# Kramers doublets under time-even and time-odd perturbations

## Problem

A system with an odd number of electrons has a time-reversal-invariant Hamiltonian $H_0$. One of its levels, at energy $E_0$, is exactly twofold degenerate. A Hermitian perturbation $\lambda V$ with real $\lambda$ is added.

1. Show that the level is spanned by a state $\psi$ and its time-reversed partner.
2. Find the form of $V$ inside the level when $V$ is even and when it is odd under time reversal.
3. Show that an even $V$ leaves the level unsplit to every order, and find how the levels move under an odd $V$ through second order.
4. Express the splitting in a magnetic field through a $g$ matrix.
5. Evaluate the results for a model Er³⁺ centre in silicon.

## Premises and conventions

**Time reversal.** The operator $\Theta$ is antiunitary, that is, antilinear and invertible with
$$\langle\Theta\phi|\Theta\chi\rangle=\langle\chi|\phi\rangle .$$
For $N$ electrons, in the position representation,
$$\Theta=\prod_{n=1}^{N}\left(-i\sigma_y^{(n)}\right)K,$$
where $K$ is complex conjugation. Each matrix $-i\sigma_y$ is real and squares to $-1$, and matrices of different electrons commute. Hence $\Theta^2=(-1)^N$, which is $-1$ for odd $N$.

**Hamiltonian.** The model space has finite dimension and is mapped onto itself by $\Theta$. In it $\Theta H_0\Theta^{-1}=H_0$, and every other eigenvalue of $H_0$ lies at least $\Delta>0$ away from $E_0$.

**Perturbation.** $V=V^\dagger$ and $\Theta V\Theta^{-1}=\tau V$. The value $\tau=+1$ is called time-even and $\tau=-1$ time-odd. The strength obeys $|\lambda|\,\|V\|<\Delta/2$, where $\|V\|$ is the largest absolute eigenvalue of $V$.

## Solution

### 1. The pair

Let $H_0\psi=E_0\psi$ with $\langle\psi|\psi\rangle=1$. Since $\Theta$ commutes with $H_0$ and $E_0$ is real,
$$H_0\Theta\psi=\Theta H_0\psi=E_0\Theta\psi .$$
The partner therefore has the same energy. Its norm is $\langle\Theta\psi|\Theta\psi\rangle=\langle\psi|\psi\rangle=1$.

For the overlap, put $\phi=\psi$ and $\chi=\Theta\psi$ in the antiunitarity condition:
$$\langle\Theta\psi|\Theta^2\psi\rangle=\langle\Theta\psi|\psi\rangle .$$
The left side equals $-\langle\Theta\psi|\psi\rangle$ because $\Theta^2=-1$. Hence $\langle\Theta\psi|\psi\rangle=0$.

The states $|1\rangle=\psi$ and $|2\rangle=\Theta\psi$ are thus orthonormal and span the twofold level. They obey
$$\Theta|1\rangle=|2\rangle,\qquad \Theta|2\rangle=-|1\rangle .$$

### 2. The perturbation inside the level

From $\Theta V\Theta^{-1}=\tau V$ and $\tau^2=1$ follows $V\Theta=\tau\Theta V$. For any two states,
$$\langle\Theta\phi|V|\Theta\chi\rangle=\tau\langle\Theta\phi|\Theta V\chi\rangle=\tau\langle V\chi|\phi\rangle=\tau\langle\chi|V|\phi\rangle .$$
The second equality is antiunitarity, and the third is Hermiticity of $V$.

*Diagonal elements.* With $\phi=\chi=|1\rangle$,
$$V_{22}=\tau V_{11}.$$

*Off-diagonal element.* With $\phi=|2\rangle$ and $\chi=|1\rangle$, the left side is $-\langle1|V|2\rangle$ and the right side is $\tau\langle1|V|2\rangle$. Hence
$$(1+\tau)V_{12}=0 .$$

**Time-even case.** Here $V_{22}=V_{11}$ and $V_{12}=0$, so the $2\times2$ matrix is
$$W=v\,\mathbf 1,\qquad v=\langle\psi|V|\psi\rangle .$$

**Time-odd case.** Here $V_{22}=-V_{11}$, while $V_{12}$ is unrestricted. The matrix is traceless and Hermitian:
$$W=\begin{pmatrix}b_z&b_x-ib_y\\ b_x+ib_y&-b_z\end{pmatrix}=\mathbf b\cdot\boldsymbol\sigma,$$
$$b_x=\mathrm{Re}\,V_{12},\qquad b_y=-\mathrm{Im}\,V_{12},\qquad b_z=V_{11}.$$
The Pauli matrices anticommute in pairs and square to $\mathbf 1$, so $(\mathbf b\cdot\boldsymbol\sigma)^2=|\mathbf b|^2\mathbf 1$. Together with zero trace this gives the eigenvalues $\pm|\mathbf b|$.

### 3. Higher orders

**Isolation of the two levels.** Let $H(\lambda)=H_0+\lambda V$. By Weyl's inequality, each ordered eigenvalue moves by at most $|\lambda|\,\|V\|<\Delta/2$. Exactly two eigenvalues, counted with multiplicity, therefore lie inside the circle $C$ of radius $\Delta/2$ about $E_0$, and none lies on it. The projector on their eigenspace,
$$P(\lambda)=\frac{1}{2\pi i}\oint_C\frac{dz}{z-H(\lambda)},$$
has rank two and is analytic in $\lambda$, because the integrand is analytic in $\lambda$ for every $z$ on $C$.

**Time-even $V$, every order.** Now $\Theta$ commutes with $H(\lambda)$. Take an eigenvector $\phi$ whose energy $E$ lies inside $C$. By the argument of part 1, applied to $H(\lambda)$, the state $\Theta\phi$ is orthogonal to $\phi$ and has the same energy. These two states span the range of $P(\lambda)$. Both perturbed energies therefore equal
$$E(\lambda)=\tfrac12\mathrm{Tr}\,[P(\lambda)H(\lambda)] .$$
This is one analytic function, so every coefficient of its power series is common to the two states. The level may shift, but it does not split at any order.

**Time-odd $V$, symmetry in $\lambda$.** Now $\Theta H(\lambda)\Theta^{-1}=H(-\lambda)$. If $H(\lambda)\phi=E\phi$, then $H(-\lambda)\Theta\phi=E\,\Theta\phi$. Since $\Theta$ is invertible and preserves orthogonality, the two energies inside $C$ are the same for $\lambda$ and $-\lambda$. Their mean and their separation are thus even functions of $\lambda$.

**Second order.** Let $P_0$ project on the unperturbed level and let $Q=1-P_0$. Since $P_0H_0Q=0$, the $Q$ part of $H(\lambda)\phi=E\phi$ reads
$$(E-QHQ)\,Q\phi=\lambda\,QVP_0\phi .$$
Inside the range of $Q$, the operator $E-QHQ$ is invertible. Indeed, $E$ lies less than $\Delta/2$ from $E_0$, whereas by Weyl's inequality the eigenvalues of $QHQ$ lie more than $\Delta/2$ from $E_0$. Elimination of $Q\phi$ gives
$$\left[E_0+\lambda P_0VP_0+\lambda^2P_0VQ\,(E-QHQ)^{-1}QVP_0\right]P_0\phi=E\,P_0\phi .$$
Here $P_0\phi\ne0$, since otherwise $Q\phi$ would vanish too. As $E=E_0+O(\lambda)$ and $QHQ=QH_0Q+O(\lambda)$, the inverse may be replaced through this order by
$$R=\sum_{k\notin\text{level}}\frac{|k\rangle\langle k|}{E_0-E_k},$$
with $H_0|k\rangle=E_k|k\rangle$. The second-order matrix is that of $VRV$.

The operator $R$ is a function of $H_0$ with real values, so it commutes with $\Theta$. Therefore
$$\Theta VRV\Theta^{-1}=\tau^2VRV=VRV .$$
For either parity of $V$, the Hermitian operator $VRV$ is time-even. By part 2 its matrix in the level is $a_2\mathbf 1$, with
$$a_2=\langle\psi|VRV|\psi\rangle=\sum_{k\notin\text{level}}\frac{|\langle k|V|\psi\rangle|^2}{E_0-E_k}.$$

For a time-odd $V$, first-order degenerate perturbation theory assigns one energy to each eigenvalue of $\lambda\,\mathbf b\cdot\boldsymbol\sigma$. Adding the common second-order term gives
$$\boxed{E_\pm=E_0\pm|\lambda||\mathbf b|+\lambda^2a_2+O(|\lambda|^3)} .$$
The splitting is symmetric about $E_0$ in first order. In second order both levels move together, and their midpoint becomes $E_0+\lambda^2a_2$.

For a time-even $V$ the corresponding result is
$$E_\pm=E_0+\lambda v+\lambda^2a_2+O(|\lambda|^3),$$
with equal remainders for the two states, as proved above.

### 4. Magnetic field and $g$ matrix

Time reversal leaves positions unchanged and reverses momenta and spins. The electronic orbital and spin angular momenta $\mathbf L$ and $\mathbf S$ are therefore time-odd. The external field $\mathbf B$ is a fixed set of numbers, on which $\Theta$ does not act. Keep the terms linear in $\mathbf B$ and set $\lambda=1$:
$$V=\mu_B\sum_jB_jM_j,\qquad M_j=\frac{L_j+g_eS_j}{\hbar},$$
where $\mu_B>0$ and $g_e>0$ is the free-electron factor. Each $M_j$ is Hermitian and time-odd. By part 2 its matrix in the doublet is a real combination of Pauli matrices, written as
$$M_j\to\tfrac12\sum_ig_{ij}\sigma_i,\qquad g_{ij}=\mathrm{Tr}(\sigma_iM_j).$$
The trace runs over the doublet, and its value follows from $\mathrm{Tr}(\sigma_i\sigma_k)=2\delta_{ik}$. Consequently
$$\mathbf b=\tfrac12\mu_B\,g\mathbf B,$$
and the first-order splitting is
$$\boxed{\delta=2|\mathbf b|=\mu_B\sqrt{\mathbf B^{\mathsf T}G\,\mathbf B},\qquad G=g^{\mathsf T}g} .$$

The entries of $g$ depend on the chosen pair. Replacing $\psi$ by $e^{i\alpha}\psi$ replaces $\Theta\psi$ by $e^{-i\alpha}\Theta\psi$ and multiplies $V_{12}$ by $e^{-2i\alpha}$. This rotates $(b_x,b_y)$ and mixes the first two rows of $g$. The eigenvalues of $W$ do not depend on the basis, so $\mathbf B^{\mathsf T}G\mathbf B$ is fixed for every $\mathbf B$. A symmetric matrix is determined by its quadratic form, hence $G$ is independent of the chosen pair. For a field along the unit vector $\mathbf n$, the effective factor is
$$g(\mathbf n)=\sqrt{\mathbf n^{\mathsf T}G\mathbf n}.$$

### 5. Numerical illustration: a model Er³⁺ centre in silicon

**Model.** Erbium has atomic number 68, so the triply charged ion has 65 electrons, an odd number. Silicon is represented by a static electric potential, which is time-even, and nuclear spins are left out. Thus $\Theta^2=-1$ applies. The model keeps two Kramers doublets, $(\psi,\Theta\psi)$ at $E_0=0$ and $(\chi,\Theta\chi)$ at an assumed energy $\Delta=$ 5 meV. All parameters below belong to this model.

In each pair, $\Theta$ complex-conjugates the column of coefficients and multiplies it by $u=-i\sigma_y$. It therefore turns a $2\times2$ block $A$ into $uA^*u^{-1}$. In particular $u\sigma_i^*u^{-1}=-\sigma_i$.

**Time-odd perturbation.** The assumed $g$ matrix is
$$g=\begin{pmatrix}3&1&0\\ 2&6&1\\ 0&2&9\end{pmatrix}.$$
The given field has the components $B_x=$ 0.02 T, $B_y=$ 0.03 T and $B_z=$ 0.06 T. Both doublets are assigned the same $g$ matrix. The field also couples them through $\mathbf c=\tfrac12\mu_B\eta\mathbf B$, with an assumed number $\eta=$ 4. In blocks,
$$H=\begin{pmatrix}\mathbf b\cdot\boldsymbol\sigma&\mathbf c\cdot\boldsymbol\sigma\\ \mathbf c\cdot\boldsymbol\sigma&\Delta\,\mathbf 1+\mathbf b\cdot\boldsymbol\sigma\end{pmatrix}.$$
Every field term changes sign under $\Theta$, as required. The norm of the perturbation is at most $|\mathbf b|+|\mathbf c|=$ 0.0274 meV, which is below $\Delta/2$.

The formula of part 4 gives:

- splitting $\delta=$ 0.0387 meV;
- transition frequency $\delta/h=$ 9.35 GHz;
- effective factor $g(\mathbf n)=$ 9.55 along the field.

For the lower doublet $R=-1/\Delta$ on the upper pair, so the common second-order shift is
$$a_2\mathbf 1=-\frac{(\mathbf c\cdot\boldsymbol\sigma)^2}{\Delta}=-\frac{|\mathbf c|^2}{\Delta}\mathbf 1 .$$
Its value is −1.31 × 10⁻⁵ meV. Numerical diagonalisation of the $4\times4$ matrix gives a splitting of 0.0387 meV and a midpoint of −1.31 × 10⁻⁵ meV.

**Time-even perturbation.** Now set $\mathbf B=0$ and let a change of the static potential, together with spin–orbit coupling, mix the doublets:
$$H=\begin{pmatrix}0&X\\X^\dagger&\Delta\,\mathbf 1\end{pmatrix},\qquad X=w\mathbf 1-i\,\mathbf q\cdot\boldsymbol\sigma,$$
with real $w$ and $\mathbf q$. Under $\Theta$ both $i$ and $\boldsymbol\sigma$ change sign, so $X$ is unchanged and the perturbation is time-even. The assumed values are $w=$ 0.4 meV, $q_x=$ 0.1 meV, $q_y=$ 0.2 meV and $q_z=$ 0.2 meV.

Let $\xi$ and $\zeta$ be the coefficient columns in the lower and upper pairs. The eigenvalue equations are
$$X\zeta=E\xi,\qquad X^\dagger\xi=(E-\Delta)\zeta .$$
Multiplying the second equation by $X$ and inserting the first gives
$$XX^\dagger\xi=E(E-\Delta)\xi,\qquad XX^\dagger=(w^2+|\mathbf q|^2)\mathbf 1 .$$
If $\xi$ were zero, the first equation would give $\zeta=0$, since $X$ is invertible. Hence $\xi\neq0$ and $E(E-\Delta)=w^2+|\mathbf q|^2$. The lower root is
$$E=\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+w^2+|\mathbf q|^2}.$$
For this root every column $\xi$ is allowed, with $\zeta=X^\dagger\xi/(E-\Delta)$, so the level is twofold degenerate. The perturbation norm is $\sqrt{w^2+|\mathbf q|^2}=$ 0.500 meV, again below $\Delta/2$.

The doublet shifts by −0.0495 meV. This shift is larger in magnitude than the magnetic splitting $\delta$ found above, yet the splitting it produces is zero.

How do the two states of the lower doublet move when each perturbation is multiplied by a strength $\lambda$? The plot shows their energies at fixed $\Delta=$ 5 meV, with $\lambda=1$ standing for the field and the mixing used above; the time-odd energies are taken through second order, the time-even energy from the exact root. The time-odd perturbation separates the states in proportion to $|\lambda|$, almost symmetrically about $E_0$, whereas the time-even one lowers both along a single curve.

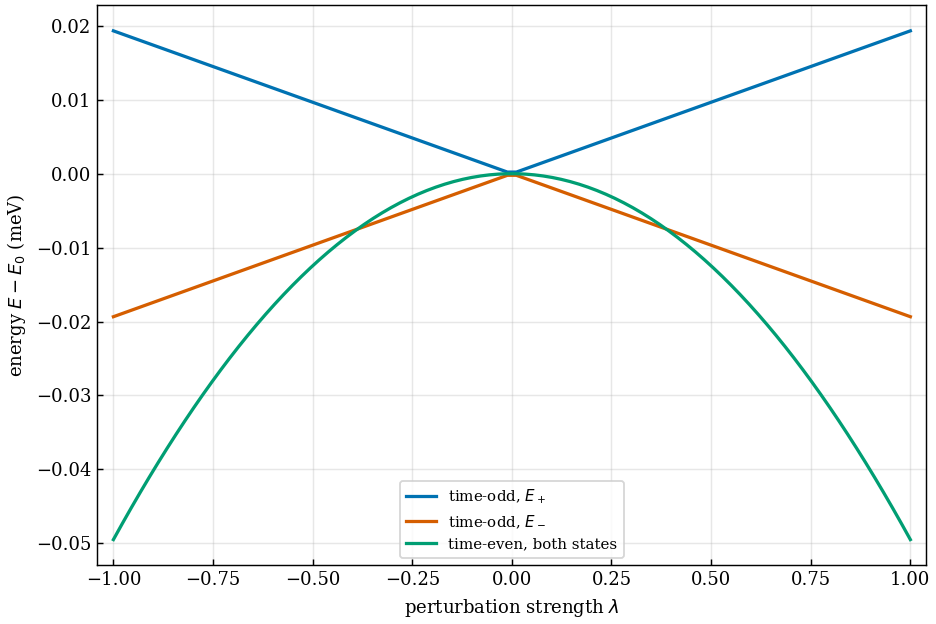

